\section*{Floating-gate coupling with a saturated channel}

\subsection*{Premises and target}

Take an n-channel floating-gate transistor with source and body at zero potential. The control gate is at $V_G$, the floating gate at $V_F$ and the drain at $V_D\ge 0$. The target is the incremental gate coupling
\begin{equation}
\kappa=\left(\frac{\partial V_F}{\partial V_G}\right)_{V_D},
\end{equation}
with every terminal except the control gate held fixed. The premises are these.

\begin{enumerate}
\item The charge $Q_F$ on the floating gate is constant: no carriers cross the oxides while $V_G$ changes. The channel follows the voltages quasi-statically.
\item The interpoly capacitance between control gate and floating gate is $C_{PP}$. The capacitances from the floating gate to all other conductors, apart from the channel region, add up to $C_p$. Both are constant.
\item The channel has length $L$ and width $W$, and its oxide has capacitance $c_{ox}$ per area, so that $C_{ox}=c_{ox}WL$. The field across the oxide is vertical (gradual-channel approximation).
\item The depletion charge per area is constant along the channel and independent of the voltages, as is any fixed oxide charge. The threshold voltage $V_T$, measured at the floating gate, is then a constant too.
\item Electrons move by drift with constant mobility $\mu$, and the current is the same at every point of the channel.
\item The overdrive $u=V_F-V_T$ is positive. For $V_D\ge u$ the device is saturated: the channel potential at the drain end stays at $u$, and the channel length stays at $L$.
\end{enumerate}

\subsection*{Step 1: reduce the problem to one capacitance}

Let $Q_c$ be the part of the floating-gate charge that faces the channel. The total charge is
\begin{equation}
Q_F=C_{PP}(V_F-V_G)+Q_p+Q_c,\qquad dQ_p=C_p\,dV_F ,
\end{equation}
where $Q_p$ is the charge facing the conductors counted in $C_p$. Their potentials are fixed, which gives the second relation.

\textbf{Predict:} $Q_F$ cannot change. What does this say about $dV_F$ and $dV_G$?

Setting $dQ_F=0$ gives
\begin{equation}
0=C_{PP}(dV_F-dV_G)+C_p\,dV_F+C_c\,dV_F,
\qquad
C_c=\left(\frac{\partial Q_c}{\partial V_F}\right)_{V_D}.
\end{equation}
Collecting the terms in $dV_F$ and dividing by $dV_G$ yields
\begin{equation}
\kappa=\frac{C_{PP}}{C_{PP}+C_p+C_c}.
\end{equation}
What remains is to find $C_c$, the load that the channel puts on the floating gate.

\subsection*{Step 2: write the charge facing the channel}

Let $y$ run from the source, $y=0$, to the drain, $y=L$, and let $V(y)$ be the channel potential relative to the source. With constant depletion charge, the inversion charge per area is
\begin{equation}
q_n(y)=-c_{ox}\,[u-V(y)].
\end{equation}
The field is vertical, so by Gauss's law each vertical column through gate, oxide and semiconductor is neutral. The gate charge in a column therefore balances $q_n$, the depletion charge and the fixed oxide charge. The last two contribute a constant $Q_0$ to the total:
\begin{equation}
Q_c=Q_0+c_{ox}W\int_0^L [u-V(y)]\,dy .
\end{equation}

\textbf{Predict:} at $V_D=0$, what is $V(y)$, and what is $C_c$?

With both ends of the channel at zero potential no current flows, and $V(y)=0$ throughout. The integral is $uL$, so
\begin{equation}
Q_c=Q_0+C_{ox}\,u,\qquad C_c=C_{ox}\qquad (V_D=0).
\end{equation}
The channel then acts as a plate at fixed potential.

\subsection*{Step 3: use the current to remove the profile}

For $V_D>0$ the profile $V(y)$ is needed, or a way around it. The drift current from drain to source is
\begin{equation}
I=W\mu c_{ox}\,(u-V)\,\frac{dV}{dy}.
\end{equation}

\textbf{Predict:} $I$ does not depend on $y$. How can this turn the integral over $y$ into one over $V$?

Solve for the length element:
\begin{equation}
dy=\frac{W\mu c_{ox}}{I}\,(u-V)\,dV .
\end{equation}
Let $V_e$ be the potential at the drain end, which is $V_D$ for $V_D<u$ and $u$ in saturation. Integrating over the whole channel gives
\begin{equation}
L=\frac{W\mu c_{ox}}{I}\int_0^{V_e}(u-V)\,dV .
\end{equation}
Inserting $dy$ into the charge integral adds a second factor $u-V$. Eliminating $I$ with the expression for $L$ then cancels the mobility:
\begin{equation}
Q_c-Q_0=C_{ox}\,
\frac{\displaystyle\int_0^{V_e}(u-V)^2\,dV}{\displaystyle\int_0^{V_e}(u-V)\,dV}.
\end{equation}
Write $w=u-V_e$ for the overdrive left at the drain end. The upper integral is $(u^3-w^3)/3$ and the lower one is $(u^2-w^2)/2$. Since $V_e>0$, the common factor $u-w$ is nonzero and cancels:
\begin{equation}
Q_c-Q_0=\frac{2}{3}\,C_{ox}\,\frac{u^2+uw+w^2}{u+w}.
\end{equation}

\subsection*{Step 4: saturate the channel}

\textbf{Predict:} the inversion charge vanishes at the drain end in saturation. Does the total fall to one half of $C_{ox}u$, as it would for a charge that drops linearly along $y$?

In saturation $w=0$, and the last equation becomes
\begin{equation}
Q_c-Q_0=\frac{2}{3}\,C_{ox}\,u .
\end{equation}
The fraction is two thirds, not one half. The profile shows why. Integrating the current equation from the source to $y$, and dividing by the same integral over the full length, gives
\begin{equation}
1-\frac{(u-V)^2}{u^2}=\frac{y}{L},
\qquad
u-V(y)=u\sqrt{1-\frac{y}{L}} .
\end{equation}
The square root lies above the straight line $1-y/L$ everywhere between the ends, and its mean over the channel is $2/3$.

Now differentiate at fixed $V_D>u$. A small change of $V_F$ leaves the device saturated, and $du=dV_F$, so
\begin{equation}
C_c=\frac{2}{3}\,C_{ox}\qquad (V_D>u).
\end{equation}

\subsection*{Step 5: join the two limits}

\textbf{Predict:} does $C_c$ jump when the device enters saturation?

For $0<V_D<u$ we have $w=u-V_D$. At fixed $V_D$ this means $dw=du$: both ends of the channel gain the same overdrive. Rewrite the charge with
\begin{equation}
\frac{u^2+uw+w^2}{u+w}=u+w-\frac{uw}{u+w}.
\end{equation}
Along $dw=du$, the term $u+w$ has derivative 2, and the quotient has derivative
\begin{equation}
\frac{(u+w)^2-2uw}{(u+w)^2}=1-\frac{2uw}{(u+w)^2}.
\end{equation}
Subtracting and multiplying by the prefactor gives
\begin{equation}
C_c=\frac{2}{3}\,C_{ox}\left[1+\frac{2uw}{(u+w)^2}\right].
\end{equation}
At $V_D\to 0$, $w\to u$ and the bracket tends to $3/2$, which returns $C_{ox}$. At $V_D\to u$, $w\to 0$ and the bracket tends to 1, which returns $\frac{2}{3}C_{ox}$. The load is continuous at the onset of saturation.

\subsection*{Result}

Inserting the two loads into the coupling formula gives
\begin{equation}
\kappa_{sat}=\frac{C_{PP}}{C_{PP}+C_p+\frac{2}{3}C_{ox}},
\qquad
\kappa_{0}=\frac{C_{PP}}{C_{PP}+C_p+C_{ox}},
\end{equation}
for saturation and for zero drain bias in strong inversion. Subtracting the reciprocals isolates the effect of the channel:
\begin{equation}
\frac{1}{\kappa_0}-\frac{1}{\kappa_{sat}}=\frac{C_{ox}}{3C_{PP}} .
\end{equation}
The right side is positive, so $\kappa_{sat}>\kappa_0$. In both regimes $Q_c$ is linear in $u$. The same ratios therefore apply to finite steps of $V_G$ during which the device stays in its regime.

\subsection*{Numerical illustration}

A model test cell has a tunnel oxide of thickness $t=$ 10 nm and a channel of length $L=$ 1 $\mu$m. Assumed parameters are a width $W=$ 1 $\mu$m, a relative oxide permittivity $\varepsilon_r=$ 4, $C_{PP}=$ 5 fF and $C_p=$ 0.5 fF. The oxide capacitance is
\begin{equation}
C_{ox}=\frac{\varepsilon_r\varepsilon_0 WL}{t}=3.54\ \text{fF}.
\end{equation}

\textbf{Predict:} the control gate rises by 100 mV. In which regime does the floating gate rise further?

Let the assumed initial overdrive be $u=$ 1 V, and compare $V_D=$ 2 V with $V_D=0$. The couplings and the resulting steps are
\begin{align}
\kappa_{sat}&=0.636, & \Delta V_F&=63.6\ \text{mV},\\
\kappa_0&=0.553, & \Delta V_F&=55.3\ \text{mV}.
\end{align}
In the first case the final overdrive is 1.06 V, still below $V_D$, so the cell remains saturated throughout the step. The saturated channel loads the floating gate less, and the floating gate rises further by 8.30 mV.

The coupling at intermediate drain voltages is compared here with its two limits, $\kappa_0$ and $\kappa_{sat}$, for the same cell with the overdrive held at $u=$ 1 V. The curve leaves $\kappa_0$ with zero slope, steepens as $V_D$ grows, and meets $\kappa_{sat}$ at $V_D=u$. There it has a kink but no jump, and beyond it the coupling no longer depends on $V_D$.

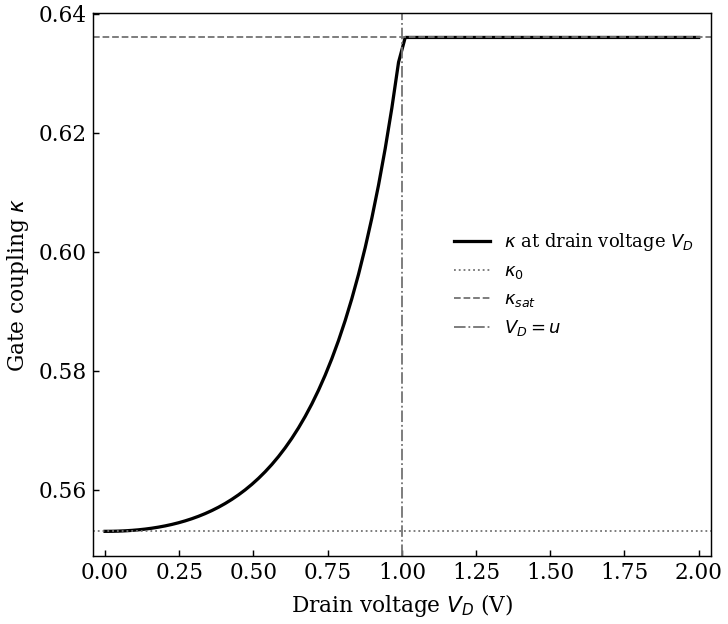

